# "First-order orbitals give a first-order energy"

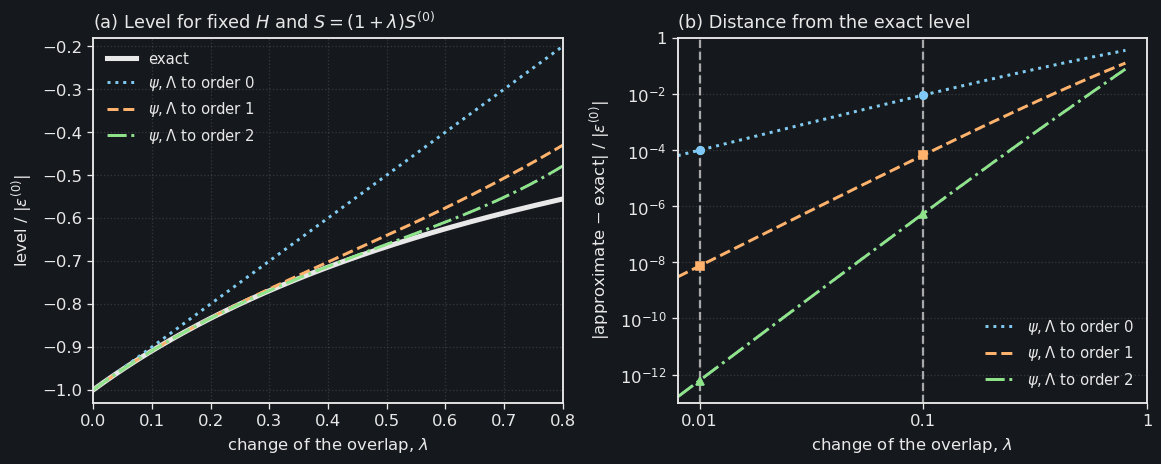

Many would expect the energy to inherit the accuracy of the wavefunction: an orbital known through order $n$ in a perturbation $\lambda$ should give a level correct through order $n$, and each extra order of work should gain one more power of $\lambda$.

## Count the decades in panel (b)

The test is a single non-interacting level, solvable by hand. The Hamiltonian $H$ stays fixed while the overlap $S$ in the normalisation $\langle\psi|S|\psi\rangle=1$ is scaled by $1+\lambda$.

The two dashed verticals are a factor of ten apart in $\lambda$. Follow the blue markers from the right line to the left: the error falls by about two decades, so it scales as $\lambda^2$. Now count the decades for orange, then for green. Each added order gains two powers of $\lambda$, not one.

The reason lies in the quantity being evaluated,

$$Z=\langle\psi|H|\psi\rangle-\Lambda\big(\langle\psi|S|\psi\rangle-1\big),$$

where the multiplier $\Lambda$ equals the level at the exact solution. There $Z$ is stationary in both $\psi$ and $\Lambda$, so their errors enter only as the products $\delta\psi\,\delta\psi$ and $\delta\psi\,\delta\Lambda$. With both truncated after order $n$, each error starts at $\lambda^{n+1}$, and each product at $\lambda^{2n+2}$.

The claim does hold here if the $\Lambda$ term is left out. Then $\delta\Lambda$ is not small at all, and $\delta\psi\,\delta\Lambda$ starts at only $\lambda^{n+1}$. The extra accuracy has to be earned by both quantities.

The law belongs to small $\lambda$. At the right-hand end of panel (b) the orange and green curves nearly meet, and there the second order gains less than a factor of two.

## Use it: a line that isn't drawn

Suppose you keep $\psi$ to order 1 but $\Lambda$ only to order 0. Where would this curve run in panel (b)?

The errors are $\delta\psi\sim\lambda^2$ and $\delta\Lambda\sim\lambda$. The products scale as $\lambda^4$ and $\lambda^3$, and the lower power wins at small $\lambda$. The new line should therefore drop by about three decades between the verticals.

To check, insert $\psi=(1-\lambda/2)\,\psi^{(0)}$ and $\Lambda=\varepsilon^{(0)}$, the unperturbed level. This gives

$$\frac{Z}{|\varepsilon^{(0)}|}=-1+\lambda\left(1-\frac{\lambda}{2}\right)^2 .$$

Compared with the exact $-1/(1+\lambda)$, the error is $6.6\times10^{-4}$ at $\lambda=0.1$ and $7.4\times10^{-7}$ at $\lambda=0.01$. Place these two points on the dashed lines: they sit one decade above the orange marker on the right and two decades above it on the left. That widening gap is the power of $\lambda$ lost by neglecting the first-order multiplier.